Transmission extremes of a free-standing pellicle

Result

A lossless film of refractive index n and thickness d, with a medium of index 1 on both sides, transmits at normal incidence the fraction

T = 1 / (1 + F sin²δ), δ = 2πnd/λ, F = (n² − 1)² / (4n²)

of the incident power. Here λ is the vacuum wavelength. The transmission reaches 1 when the optical thickness nd is a whole number of half wavelengths. Midway between two such thicknesses it falls to 4n²/(n² + 1)². The sections below derive this from Maxwell's equations and then obtain the thickness average and the thickness tolerance.

1. Premises and conventions

(a) The film fills 0 < z < d. Its faces are plane, parallel and unbounded in x and y.

(b) The film is homogeneous, isotropic, linear and non-magnetic. Its index n is real and larger than 1, so it does not absorb.

(c) The regions z < 0 and z > d have index 1. This is what "free-standing" means here: there is no substrate.

(d) The light is a monochromatic plane wave of angular frequency ω that arrives from z < 0 and travels along +z. No wave arrives from z > d.

(e) The electric field points along x and the magnetic field along y. Physical fields are the real parts of E(z) exp(−iωt) and H(z) exp(−iωt). With this sign convention, exp(+ikz) travels along +z.

The vacuum wavenumber is k = ω/c = 2π/λ. The wavenumber in the film is q = nk, and the phase gathered in one crossing of the film is δ = qd = 2πnd/λ.

2. Field equation and boundary conditions

For fields that depend on z alone, Faraday's law and the Ampère–Maxwell law read

dE/dz = iωμ₀H (1)
dH/dz = iωε₀n²E (2)

Differentiate (1), insert (2) and use ε₀μ₀ = 1/c²:

d²E/dz² = −(nω/c)² E = −(nk)² E (3)

Outside the film the same equation holds with n replaced by 1.

At each face the tangential components of the electric and magnetic fields are continuous, because a lossless dielectric carries no surface current. Both E and H are tangential here. By (1), H is dE/dz divided by iωμ₀, and this factor is the same in all three regions. The two boundary conditions are therefore:

E is continuous, and dE/dz is continuous, at z = 0 and at z = d. (4)

3. What the transmission measures

Let the incident wave have unit amplitude. Outside the film the solutions of (3) that agree with premise (d) are

E = exp(ikz) + r exp(−ikz) for z < 0 (5)
E = t exp(ik(z − d)) for z > d (6)

The complex number r is the reflected amplitude at z = 0, and t is the transmitted amplitude at z = d.

The time-averaged power per unit area along z is S = ½ Re(E H*). For a single forward wave of amplitude A in index 1, equation (1) gives H = kE/(ωμ₀) = E/(μ₀c), so S = |A|²/(2μ₀c). The factor 1/(2μ₀c) is the same for the incident and the transmitted wave, because both travel in index 1. The ratio of transmitted to incident power is therefore

T = |t|² (7)

By the same argument the reflected fraction is |r|².

4. The field inside the film

It is convenient to start at the exit face, where (6) gives both boundary values:

E(d) = t, E′(d) = ikt (8)

The prime denotes d/dz. Equation (3) is of second order, so these two values fix the field in the film. The solution is

E(z) = t [ cos(q(z − d)) + (i/n) sin(q(z − d)) ] (9)

To verify it, note that both terms satisfy (3). At z = d the bracket equals 1. Its derivative there is q·(i/n) = ik, because q = nk. Both conditions in (8) are met.

Now evaluate (9) and its derivative at the entrance face. Since q(0 − d) = −δ, the cosine keeps its sign and the sine changes sign:

E(0) = t [ cos δ − (i/n) sin δ ] (10)
E′(0) = t [ nk sin δ + ik cos δ ] (11)

5. Matching at the entrance face

From (5), the values on the incident side are

E(0) = 1 + r, E′(0) = ik(1 − r) (12)

Divide the second relation by ik and add it to the first. The reflected amplitude drops out:

2 = E(0) + E′(0)/(ik) (13)

Insert (10) and (11). Because nk/(ik) = −in, this becomes

2 = t [ 2 cos δ − i(n + 1/n) sin δ ] (14)

and hence

t = 1 / [ cos δ − (i/2)(n + 1/n) sin δ ] (15)

The squared modulus of the denominator is the sum of the squares of its real and imaginary parts:

1/T = cos²δ + ¼(n + 1/n)² sin²δ (16)

Replace cos²δ by 1 − sin²δ. The coefficient of sin²δ is then

¼(n + 1/n)² − 1 = ¼(n² + 2 + 1/n² − 4) = ¼(n − 1/n)² = (n² − 1)²/(4n²)

Calling this coefficient F gives

T = 1 / (1 + F sin²δ), F = (n² − 1)²/(4n²) (17)

Energy check. Subtracting E′(0)/(ik) from E(0) in (12) gives 2r. With (10) and (11),

r = (i/2)(n − 1/n) t sin δ (18)

so |r|² = F sin²δ · T. Together with (17), |r|² + T = T(1 + F sin²δ) = 1. All incident power is either reflected or transmitted, as premise (b) requires.

6. The extremes

Since n > 1, F is positive. At fixed n and λ, T in (17) therefore decreases strictly as sin²δ grows from 0 to 1. The largest and smallest transmissions belong to the two ends of that range.

Maximum. sin²δ = 0 requires δ = mπ with m a whole number. For a film of non-zero thickness m = 1, 2, 3, ..., and

nd = mλ/2, T_max = 1 (19)

Minimum. sin²δ = 1 requires δ = (m + ½)π with m = 0, 1, 2, ..., and

nd = (2m + 1)λ/4, T_min = 1/(1 + F) (20)

These optical thicknesses lie midway between neighbouring values of mλ/2. To simplify T_min, write

1 + F = [4n² + (n² − 1)²]/(4n²) = (n² + 1)²/(4n²)

which gives

T_min = 4n²/(n² + 1)² (21)

The full swing of the transmission is

T_max − T_min = [(n² − 1)/(n² + 1)]² (22)

It depends on the index alone. The thickness decides where in the swing a given film sits. In d, neighbouring maxima are separated by λ/(2n), and a maximum is separated from the next minimum by λ/(4n).

7. The same result from multiple reflections

The extremes can be read as interference between waves that have bounced inside the film different numbers of times. This route also gives the thickness average in section 8.

Consider a single face. A wave of unit amplitude inside the film meets the exit face, is reflected with amplitude ρ and leaves with amplitude τ_out. Continuity of E and dE/dz gives

1 + ρ = τ_out, n(1 − ρ) = τ_out

so ρ = (n − 1)/(n + 1) and τ_out = 2n/(n + 1). For a wave that enters the film from outside, with reflected amplitude r₁, the conditions are

1 + r₁ = τ_in, 1 − r₁ = nτ_in

so τ_in = 2/(n + 1). The product of the two transmission amplitudes is

τ_in τ_out = 4n/(n + 1)² = 1 − ρ² (23)

The wave that crosses the film once leaves with amplitude (1 − ρ²) exp(iδ). Each further round trip adds two internal reflections, a factor ρ², and two crossings, a factor exp(2iδ). The total transmitted amplitude is the geometric series

t = (1 − ρ²) exp(iδ) Σ_j [ρ² exp(2iδ)]^j, j = 0, 1, 2, ... (24)

It converges because ρ² < 1, and its sum is

t = (1 − ρ²) exp(iδ) / [1 − ρ² exp(2iδ)] (25)

The squared modulus of the denominator is 1 − 2ρ² cos 2δ + ρ⁴ = (1 − ρ²)² + 4ρ² sin²δ. Hence

T = 1 / [1 + 4ρ² sin²δ/(1 − ρ²)²]

With ρ = (n − 1)/(n + 1) and (23), the coefficient is 4(n − 1)²(n + 1)²/(16n²) = F, in agreement with (17).

At a maximum exp(2iδ) = 1, so all terms of the series are in phase. Their sum has modulus (1 − ρ²)/(1 − ρ²) = 1. At a minimum exp(2iδ) = −1, so successive terms alternate in sign. The modulus is then (1 − ρ²)/(1 + ρ²) = 2n/(n² + 1), whose square is (21).

8. Average over thickness

Suppose the film thickness is spread uniformly over one period λ/(2n), so that δ is spread uniformly over an interval of length π. Let each part of the film obey (17) with its local thickness, and let the transmitted powers of the parts be added. The mean transmission follows from (24) by writing out |t|² as a double sum:

T = (1 − ρ²)² Σ_j Σ_l ρ^(2j + 2l) exp(2i(j − l)δ) (26)

The double sum converges absolutely, so it may be averaged term by term. A term with j ≠ l averages to zero, because its exponential completes |j − l| whole turns while δ advances by π. The terms with j = l remain:

⟨T⟩ = (1 − ρ²)² Σ_j ρ^(4j) = (1 − ρ²)²/(1 − ρ⁴) = (1 − ρ²)/(1 + ρ²)

Inserting ρ gives

⟨T⟩ = 2n/(n² + 1) = √T_min (27)

Since T_max = 1, the average is the geometric mean of the two extremes.

9. Thickness tolerance around a maximum

Let d = d_m + s, where d_m = mλ/(2n) is the thickness at a maximum and s is a thickness error. Then δ = mπ + 2πns/λ. Adding mπ leaves the squared sine unchanged, so

T = 1 / [1 + F sin²(2πns/λ)] (28)

Require T ≥ T₀, with T_min ≤ T₀ ≤ 1. Rearranging (28) gives

sin²(2πns/λ) ≤ (1 − T₀)/(F T₀) (29)

The right-hand side lies between 0 and 1, because T₀ ≥ 1/(1 + F). Between the two neighbouring minima, |s| ≤ λ/(4n), and the argument of the sine has a magnitude of at most π/2. The squared sine grows with |s| over this range. The condition is therefore |s| ≤ s₀ with

s₀ = [λ/(2πn)] arcsin √[(1 − T₀)/(F T₀)] (30)

The order m does not appear: under the premises used here, a thick film and a thin film have the same absolute tolerance in d.

10. Numerical illustration: model nitrocellulose film at 436 nm

Take a model of a nitrocellulose pellicle at a vacuum wavelength of 436 nm. The film is lossless and has an assumed index n = 1.5. The values below belong to this model and rest on that index.

Step 1: strength of the interference. The internal reflection amplitude is ρ = 0.200, so each face reflects a power fraction ρ² = 0.0400. The coefficient in (17) is F = 0.1736.

Step 2: extremes. Equation (21) gives T_min = 0.8521, while T_max = 1. The swing (22) is 0.1479.

Step 3: thicknesses. Neighbouring maxima are λ/(2n) = 145.3 nm apart. For order m = 6, the maximum lies at d = 872.0 nm. The next minimum lies λ/(4n) = 72.7 nm further on, at d = 944.7 nm.

Step 4: average. A uniform thickness spread over one period gives ⟨T⟩ = 0.9231 from (27).

Step 5: tolerance. Let the required transmission be T₀ = 0.99. This exceeds T_min, so (30) applies and gives s₀ = 11.3 nm. The film of order 6 meets the requirement for thicknesses from 860.7 nm to 883.3 nm. This window covers a fraction 0.155 of the period between neighbouring maxima.

The plot below shows the transmission (17) of the model film against its thickness d, at λ = 436 nm and n = 1.5. Around the maximum of order 6, the curve lies above T₀ = 0.99 only between the two marked thicknesses, and it falls to T_min midway between neighbouring maxima.

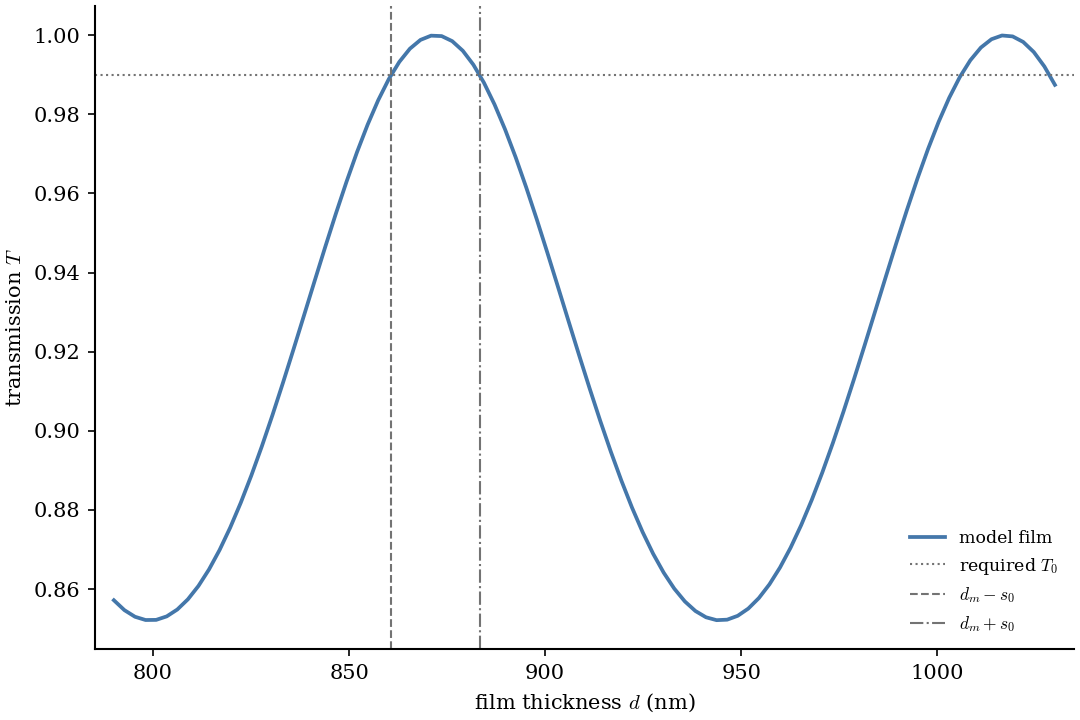

